\section*{The Anand stress--strain curve of a single solder element}

\subsection*{One element, one internal variable}

Take one homogeneous element of solder in uniaxial tension. Let $\sigma$ be its true stress and $\varepsilon_p$ its logarithmic plastic strain, counted from the start of loading. The element has no elastic strain, so the imposed strain rate is the plastic rate $\dot\varepsilon_p>0$. This rate and the absolute temperature $T$ are held constant. The state of the element is one number, the deformation resistance $s$, which has the unit of stress and starts at $s_0>0$.

The Anand model consists of a flow law,
\begin{equation}
\dot\varepsilon_p=A\exp\left(-\frac{Q}{RT}\right)\left[\sinh\frac{\xi\sigma}{s}\right]^{1/m},
\label{eq:flow}
\end{equation}
and a hardening law, written here for $s\le s^*$:
\begin{equation}
\frac{ds}{d\varepsilon_p}=h_0\left(1-\frac{s}{s^*}\right)^{a},\qquad
s^*=\hat s\,z^{n},\qquad
z=\frac{\dot\varepsilon_p}{A}\exp\left(\frac{Q}{RT}\right).
\label{eq:hard}
\end{equation}
Here $R$ is the gas constant, $Q$ an activation energy, $A$ a rate prefactor, $\xi$ a stress multiplier, $m$ and $n$ rate exponents, $h_0$ the hardening constant and $\hat s$ the scale of the saturation resistance $s^*$. All these parameters are positive constants. We take the hardening exponent $a>1$ and the initial state $s_0<s^*$.

\paragraph{Predict.} The flow law is nonlinear in $\sigma$. At fixed rate and temperature, what happens to the stress when $s$ doubles?

\paragraph{Answer.} It doubles too. Equation~\eqref{eq:flow} says that $\sinh(\xi\sigma/s)=z^m$, and $z$ is constant. Since the hyperbolic sine increases monotonically, the ratio $\sigma/s$ is fixed:
\begin{equation}
\sigma=c\,s,\qquad c=\frac{1}{\xi}\,\operatorname{arsinh}\left(z^{m}\right).
\label{eq:c}
\end{equation}
Flow therefore starts at the stress $\sigma_0=cs_0$. Define the saturation stress $\sigma^*=cs^*$, which exceeds $\sigma_0$. Multiplying the hardening law by the constant $c$ leaves one equation for the whole curve:
\begin{equation}
\frac{d\sigma}{d\varepsilon_p}=ch_0\left(1-\frac{\sigma}{\sigma^*}\right)^{a},\qquad \sigma(0)=\sigma_0 .
\label{eq:ode}
\end{equation}

\subsection*{The smallest case: $a=2$}

Assume the smallest whole exponent allowed, $a=2$. Call $g=\sigma^*-\sigma$ the gap, and let $u=g/\sigma^*=1-s/s^*$ be the relative gap. Their initial values are $g_0=\sigma^*-\sigma_0$ and $u_0=1-s_0/s^*$, with $0<u_0<1$. Because $c/\sigma^*=1/s^*$, Eq.~\eqref{eq:ode} becomes
\begin{equation}
\frac{du}{d\varepsilon_p}=-\frac{h_0}{s^*}\,u^2 .
\label{eq:u}
\end{equation}

\paragraph{Predict.} Which function of $u$ gives a straight line against plastic strain: $u$ itself, $\ln u$ or $1/u$?

\paragraph{Answer.} The reciprocal does. Its derivative is $-u^{-2}\,du/d\varepsilon_p$, which by Eq.~\eqref{eq:u} equals the constant $h_0/s^*$. Hence
\begin{equation}
\frac1u=\frac1{u_0}+\frac{h_0}{s^*}\,\varepsilon_p .
\end{equation}
Inverting this and using $\sigma=\sigma^*(1-u)$ gives a hyperbola:
\begin{equation}
\sigma=\sigma^*-\frac{\sigma^*-\sigma_0}{1+\varepsilon_p/\varepsilon_h},\qquad
\varepsilon_h=\frac{s^*}{h_0u_0}.
\label{eq:hyp}
\end{equation}
At $\varepsilon_p=\varepsilon_h$ half of the initial gap remains.

\paragraph{Predict.} At what strain does a quarter of the initial gap remain? Is it $2\varepsilon_h$?

\paragraph{Answer.} The denominator in Eq.~\eqref{eq:hyp} must equal 4, which requires $3\varepsilon_h$. The second halving thus takes twice as much strain as the first. A tenth of the gap remains at $9\varepsilon_h$. The gap is positive at every finite strain, so the condition $s<s^*$ holds along the whole curve.

\subsection*{The element with numbers}

Let the element stand for an aged SAC405 solder joint strained at 0.001~s$^{-1}$ and 75~$^\circ$C, that is, at 348.15~K. All its material parameters are assumed round values, so the results belong to this model solder and are not data for the alloy. The assumed flow parameters are $A=5000$~s$^{-1}$, $Q=60$~kJ/mol, $\xi=4$ and $m=0.2$. The assumed hardening parameters are $\hat s=50$~MPa, $n=0.02$, $s_0=20$~MPa and $h_0=20$~GPa.

\paragraph{Predict.} Before evaluating anything, decide which of $\sigma_0$, $\sigma^*$ and $\varepsilon_h$ would change if $\xi$ were doubled.

\paragraph{Answer.} Doubling $\xi$ halves $c$, and with it both stresses. The strain $\varepsilon_h$ stays the same, because $s^*$, $h_0$ and $u_0$ do not contain $\xi$.

With the assumed values, Eqs.~\eqref{eq:hard} and \eqref{eq:c} give
\begin{equation}
z=201,\qquad c=0.446,\qquad s^*=55.6\ \mathrm{MPa},\qquad u_0=0.640.
\end{equation}
The three constants of the hyperbola are then
\begin{equation}
\sigma_0=8.91\ \mathrm{MPa},\qquad
\sigma^*=24.8\ \mathrm{MPa},\qquad
\varepsilon_h=0.434\,\%.
\end{equation}
The curve leaves $\sigma_0$ with the slope $ch_0u_0^2=3.65$~GPa. It reaches the halfway stress of 16.8~MPa after 4.34~s of loading, and it completes nine tenths of its rise at a strain of 3.91\,\%.

\subsection*{Any exponent above one}

For general $a>1$, Eq.~\eqref{eq:ode} written for the gap reads
\begin{equation}
\frac{dg}{d\varepsilon_p}=-ch_0\,(\sigma^*)^{-a}\,g^{a}.
\label{eq:gap}
\end{equation}

\paragraph{Predict.} For $a=2$ the reciprocal of the gap was linear in strain. Which power of $g$ is linear now, and does it rise or fall?

\paragraph{Answer.} Differentiating $g^{1-a}$ produces the factor $g^{-a}$, which cancels $g^a$ in Eq.~\eqref{eq:gap}:
\begin{equation}
\frac{d\,g^{1-a}}{d\varepsilon_p}=(1-a)\,g^{-a}\frac{dg}{d\varepsilon_p}=(a-1)\,ch_0\,(\sigma^*)^{-a}.
\end{equation}
The right side is a positive constant, so $g^{1-a}$ rises linearly. Integrating from $g_0=\sigma^*-cs_0$ and solving for the stress gives the general curve:
\begin{equation}
\boxed{\;\sigma=\sigma^*-\Big[(\sigma^*-cs_0)^{1-a}+(a-1)\,ch_0\,(\sigma^*)^{-a}\,\varepsilon_p\Big]^{1/(1-a)}\;}
\label{eq:gen}
\end{equation}
Its premises are Eqs.~\eqref{eq:flow} and \eqref{eq:hard}, uniaxial tension at constant plastic strain rate and temperature, $a>1$ and $\sigma^*>cs_0$. The bracket is positive and grows without bound, while its exponent is negative. The stress therefore rises monotonically from $cs_0$ and approaches $\sigma^*$ from below.

\subsection*{The small case against the general curve}

Taking $g_0^{1-a}$ out of the bracket and using $g_0=u_0\sigma^*$ turns Eq.~\eqref{eq:gen} into
\begin{equation}
\frac{g}{g_0}=\left[1+(a-1)\frac{\varepsilon_p}{\varepsilon_c}\right]^{-1/(a-1)},\qquad
\varepsilon_c=\frac{s^*}{h_0u_0^{\,a-1}}.
\label{eq:scaled}
\end{equation}
At $a=2$ the outer exponent is $-1$ and $\varepsilon_c=\varepsilon_h$, so the general curve reduces to the hyperbola of Eq.~\eqref{eq:hyp}. The end stresses $\sigma_0$ and $\sigma^*$ do not depend on $a$.

\paragraph{Predict.} Keep the other parameters fixed and raise $a$. Is the stress at a given positive strain higher or lower?

\paragraph{Answer.} It is lower. Separating variables in Eq.~\eqref{eq:ode} gives the strain needed to reach the relative gap $u$:
\begin{equation}
\varepsilon_p=\frac{s^*}{h_0}\int_u^{u_0}\frac{dv}{v^{a}} .
\end{equation}
Since $0<v<1$, the integrand grows with $a$. A larger exponent needs more strain to reach the same stress, so its rising curve lies lower. The table sets the hyperbola beside Eq.~\eqref{eq:gen} for two further assumed exponents, $a=1.5$ and $a=3$.

All three stress--strain curves rise steeply from $\sigma_0=8.91$~MPa and then bend toward the same limit $\sigma^*=24.8$~MPa, and the larger the exponent, the lower the curve lies. The plot shows Eq.~\eqref{eq:gen} at 0.001~s$^{-1}$ and 75~$^\circ$C with only $a$ varied, and the table lists the stresses at four strains along these curves.

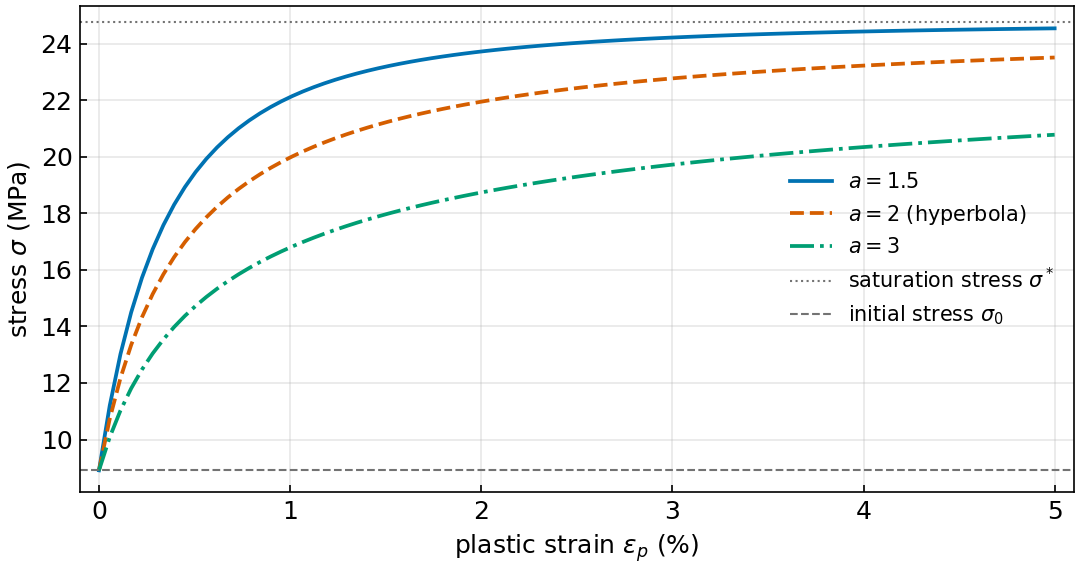

\begin{center}
\begin{tabular}{cccc}
\hline
$\varepsilon_p$ (\%) & $\sigma$ (MPa), $a=1.5$ & $\sigma$ (MPa), $a=2$ & $\sigma$ (MPa), $a=3$\\
\hline
0.2 & 15.2 & 13.9 & 12.2\\
0.5 & 19.4 & 17.4 & 14.7\\
2.0 & 23.7 & 21.9 & 18.7\\
5.0 & 24.5 & 23.5 & 20.8\\
\hline
\end{tabular}
\end{center}

\paragraph{Predict.} For $a=2$, reducing the gap to a quarter took three times the strain needed to halve it. Does this factor survive for other exponents?

\paragraph{Answer.} It changes with $a$. By Eq.~\eqref{eq:scaled}, the fraction $r=g/g_0$ remains at the strain
\begin{equation}
\varepsilon(r)=\varepsilon_c\,\frac{r^{1-a}-1}{a-1}.
\label{eq:frac}
\end{equation}
The scale $\varepsilon_c$ cancels in the ratio of two such strains:
\begin{equation}
\frac{\varepsilon(1/4)}{\varepsilon(1/2)}=\frac{4^{a-1}-1}{2^{a-1}-1}=2^{a-1}+1 .
\label{eq:ratio}
\end{equation}
The ratio is 2.41 for $a=1.5$, 3 for $a=2$ and 5 for $a=3$.

\paragraph{Predict.} Given one complete curve, including its limits $\sigma_0$ and $\sigma^*$, can you recover $a$ and $h_0$?

\paragraph{Answer.} Equation~\eqref{eq:ratio} yields $a$, and Eq.~\eqref{eq:frac} then yields $\varepsilon_c$. With $u_0=1-\sigma_0/\sigma^*$, the definition of $\varepsilon_c$ gives the product
\begin{equation}
ch_0=\frac{\sigma^*}{\varepsilon_c\,u_0^{\,a-1}} .
\end{equation}
The constant $h_0$ itself remains undetermined. Multiplying $\xi$, $s_0$, $\hat s$ and $h_0$ by one positive factor divides $c$ by that factor and leaves Eq.~\eqref{eq:gen} unchanged. One curve thus fixes the four quantities $\sigma_0$, $\sigma^*$, $ch_0$ and $a$, and these four in turn fix the curve.